# Pressure threshold for oxide removal under an adsorbed polymer

A cationic polymer in the slurry binds to a silica film and shields it from removal. Pressure at the pad contacts works against this binding, so the film clears as the load rises. The task is to find the removal rate $R$ and the nominal pressure $P^*$ at which half of the contacted sites are clear.

## Model and conventions

- The nominal pressure $P$ is the load divided by the nominal area. Pressures are counted from that of the slurry liquid.
- The load is carried by contacts that cover a fraction $f$ of the nominal area, with $0<f\le 1$. All contacts carry the same pressure, and $f$ stays fixed as $P$ changes.
- A site on the film is either empty or holds one polymer unit. Sites are independent, and those under a contact are in equilibrium with polymer at concentration $c$ in the slurry.
- The binding constant $K$ refers to a site without contact pressure. The pH is near neutral and fixed, and the attraction between polymer and film is contained in $K$. The product $Kc$ has no unit.
- A polymer unit that occupies a loaded site pushes the opposing surface back by a volume $w>0$, which does not depend on pressure.
- Covered sites are not removed. Clear sites follow Preston's law, with coefficient $K_p$, relative speed $V$ and the pressure that acts on them. $R$ is the average over the nominal area.

The numbers below belong to a model system. The given conditions are a temperature of 300 K, a polymer concentration of 0.1 kg/m³, a nominal pressure of 20 kPa and a speed of 1 m/s. The assumed parameters are:

| Assumed parameter | Value |
|---|---|
| Contact fraction $f$ | 0.01 |
| Volume $w$ | 20 nm³ |
| Binding constant $K$ | 5000 m³/kg |
| Preston coefficient $K_p$ | 10⁻¹³ Pa⁻¹ |

These values give $Kc=$ 500.

## A wrong attempt

**This attempt is wrong. Its threshold and its removal rate must not be used.** The subscript "w" marks its results.

The polisher applies the pressure $P$. To occupy a site, a polymer unit must push back the volume $w$ against this pressure, which costs the work

$$W_\mathrm{w}=Pw .$$

The Boltzmann factor of this work reduces the binding constant, so the ratio of covered to clear sites is

$$\frac{\theta_\mathrm{w}}{1-\theta_\mathrm{w}}=Kc\,e^{-Pw/(kT)} .$$

Multiplying Preston's law by the clear fraction gives

$$R_\mathrm{w}=\frac{K_pPV}{1+Kc\,e^{-Pw/(kT)}} .$$

Half of the sites are clear when the ratio equals 1, hence

$$P^*_\mathrm{w}=\frac{kT}{w}\ln(Kc).$$

For the model system this wrong threshold is 1290 kPa. At the given 20 kPa the attempt predicts a clear fraction of 0.00220 and a removal rate of 0.00440 nm/s.

## The symptom

The wrong threshold does not contain $f$. A thought experiment shows that this cannot be right.

Let the nominal area be $A$ and the total load $F=PA$. Now add nominal area that touches nothing, so that the total becomes $aA$ with $a>1$, and keep the load and the contacts as they were. Each contact has the same area and carries the same force as before. The contacted sites therefore have the same coverage, and the load that clears half of them must be unchanged.

The wrong formula gives for this load

$$F^*_\mathrm{w}=aA\,\frac{kT}{w}\ln(Kc),$$

which grows with $a$. Area without any contact would thus alter the binding under the contacts. This contradicts the model.

## The faulty line

The fault is in the first equation of the attempt, $W_\mathrm{w}=Pw$. The polymer unit pushes against the surface that presses on its own site, so the work requires the contact pressure. The nominal pressure is an average that includes area where no solid presses on the film.

The later steps are sound in form, but they carry the wrong work into the exponent. The prefactor $K_pPV$ gives no warning, because $f$ cancels there, as the next section shows. It does not cancel in the exponent.

## The mended derivation

**Contact pressure.** The contacts have the total area $fA$ and carry the load $PA$. Force balance gives

$$p\,fA=PA\quad\Rightarrow\quad p=\frac{P}{f}.$$

**Work of adsorption.** Occupying a loaded site costs

$$W=pw=\frac{Pw}{f}.$$

In units of the thermal energy this is $Pw/(f\,kT)$.

**Coverage.** Give an empty site the statistical weight 1. An occupied site then has the weight $Kc\,e^{-W/(kT)}$, which reduces to the Langmuir value $Kc$ without contact pressure. The sum of the weights is

$$\Xi=1+Kc\,e^{-Pw/(f\,kT)} .$$

The clear fraction is the weight of the empty state divided by this sum:

$$1-\theta=\frac{1}{1+Kc\,e^{-Pw/(f\,kT)}} .$$

**Removal rate.** Under a contact the film is removed at the local rate $K_p\,p\,V(1-\theta)$. Contacts cover the fraction $f$ of the nominal area, so the average is

$$R=f\,K_p\frac{P}{f}V(1-\theta)=\frac{K_pPV}{1+Kc\,e^{-Pw/(f\,kT)}} .$$

The factor $f$ from the contact area cancels the $1/f$ from the contact pressure. The exponent keeps its $1/f$, since the coverage of a site depends on the pressure at that site and not on an average over area.

**Threshold.** Half of the contacted sites are clear when $Kc\,e^{-P^*w/(f\,kT)}=1$. Taking the logarithm gives

$$\boxed{P^*=\frac{f\,kT}{w}\ln(Kc),\qquad Kc>1.}$$

The clear fraction rises steadily with $P$, so it passes one half once. For $Kc\le 1$ at least half of the sites are clear at zero pressure, and no positive threshold exists.

**Return to the symptom.** Adding area without contact changes $f$ to $f/a$ and the nominal area to $aA$. The threshold load becomes

$$F^*=aA\,\frac{(f/a)\,kT}{w}\ln(Kc)=fA\,\frac{kT}{w}\ln(Kc).$$

The factor $a$ has cancelled. The load depends on the true contact area $fA$, as the thought experiment demands.

## How sharp the threshold is

Below $P^*$ the removal rate does not vanish. As $P\to0$ it approaches $K_pPV/(1+Kc)$, which is Preston's law with a reduced coefficient. The threshold is therefore a crossover with a finite width.

The clear fraction is 1/10 when the ratio of covered to clear sites is 9, and 9/10 when the ratio is 1/9. The two pressures are

$$P_\pm=P^*\pm\frac{f\,kT}{w}\ln 9,$$

and both are positive for $Kc>9$. Their distance is

$$\Delta P=\frac{2f\,kT}{w}\ln 9 .$$

In the model system the crossover runs from 8.32 kPa to 17.4 kPa. A change of polymer concentration shifts it without changing its width, because $\Delta P$ does not contain $c$.

The local pressure exponent of the removal rate is

$$n=\frac{d\ln R}{d\ln P}=1+\frac{Pw}{f\,kT}\,\theta .$$

At the threshold $\theta=1/2$ and $Pw/(f\,kT)=\ln(Kc)$, so

$$n(P^*)=1+\tfrac12\ln(Kc).$$

This equals 4.11 for the model system. The wrong law, evaluated at the same pressure, gives an exponent of 1.06. The slip thus hides most of the departure from Preston's law, for which $n=1$.

## The size of the error

The two thresholds differ by the factor

$$\frac{P^*_\mathrm{w}}{P^*}=\frac1f .$$

For the model silica film with its cationic polymer, the factor is 100:

| Quantity | Mended | Wrong |
|---|---|---|
| Threshold pressure (kPa) | 12.9 | 1290 |
| Clear fraction at 20 kPa | 0.969 | 0.00220 |
| Removal rate at 20 kPa (nm/s) | 1.94 | 0.00440 |

The given pressure lies above the mended threshold and below the wrong one. The slip therefore reverses the verdict on the process: it declares the film shielded when most of its contacted sites are clear.

The mended removal rate climbs steeply near 12.9 kPa, whereas the wrong one does so only near 1290 kPa. Both are plotted against the nominal pressure on logarithmic axes, with $f=$ 0.01, $w=$ 20 nm³, $Kc=$ 500, $T=$ 300 K, $V=$ 1 m/s and $K_p=$ 10⁻¹³ Pa⁻¹ held fixed. The curves approach each other at both ends of the pressure range, but between the two thresholds the wrong rate lies far below the mended one.

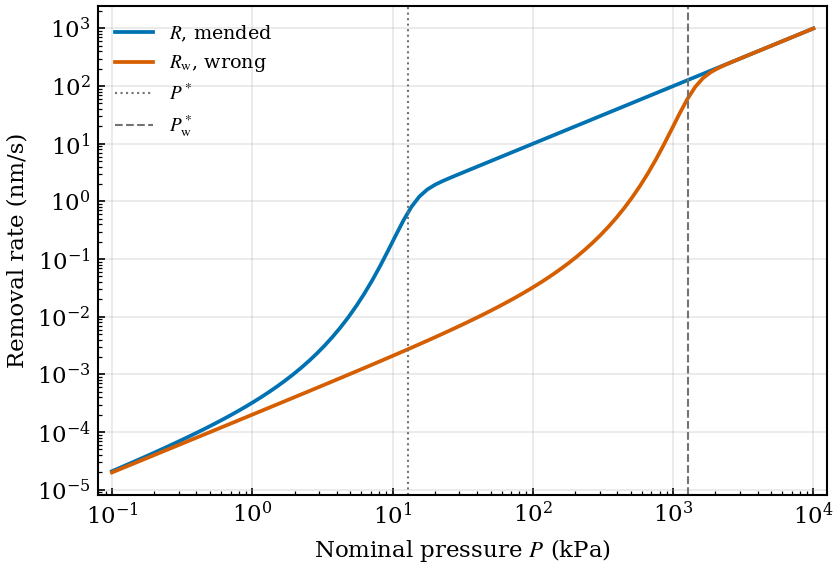

The error in the rate is not a constant factor. The ratio of the mended rate to the wrong one is

$$\frac{R}{R_\mathrm{w}}=\frac{1+Kc\,e^{-Pw/(kT)}}{1+Kc\,e^{-Pw/(f\,kT)}} .$$

It is 1 at $f=1$ and exceeds 1 for $f<1$ and $P>0$. Three pressures show its course:

| $P$ (kPa) | $R$ (nm/s) | $R_\mathrm{w}$ (nm/s) | $R/R_\mathrm{w}$ |
|---|---|---|---|
| 5 | 0.0109 | 0.00102 | 10.7 |
| 10 | 0.200 | 0.00209 | 95.5 |
| 20 | 1.94 | 0.00440 | 441 |

### Consequence for the polymer dose

Suppose the threshold is to be placed at the given pressure of 20 kPa. Solving the threshold condition for the concentration gives

$$c^*=\frac1K\,e^{Pw/(f\,kT)} .$$

The model system needs 3.13 kg/m³. With the nominal pressure in the exponent, the result would be 2.20 × 10⁻⁴ kg/m³. At that lower dose the true coverage of the contacted sites is 7.04 × 10⁻⁵, instead of the intended one half.

### Consequence for a fitted volume

The slip also distorts a parameter drawn from a threshold reading. If $P^*$ is inserted into the wrong formula, the fitted volume is

$$w_\mathrm{w}=\frac{kT\ln(Kc)}{P^*}=\frac{w}{f} .$$

For the model system this is 2000 nm³ in place of 20 nm³. The fit reproduces the threshold at the contact fraction of the reading, but it fails when $f$ changes: the mended threshold moves in proportion to $f$, while the wrong one stays where it was.

## The role of a fixed contact fraction

The threshold in $P$ rests on the premise that $f$ does not change with load. Suppose instead that the contact area grows in proportion to the load, $f=P/p_0$, with a constant $p_0$ and $P\le p_0$. The contact pressure is then $P/f=p_0$, and

$$R=\frac{K_pPV}{1+Kc\,e^{-p_0w/(kT)}} .$$

The denominator no longer depends on $P$. The rate is proportional to pressure, and raising the load enlarges the contact area without clearing a larger fraction of the sites beneath it. To apply the threshold formula, one therefore needs both the value of $f$ and its dependence on load.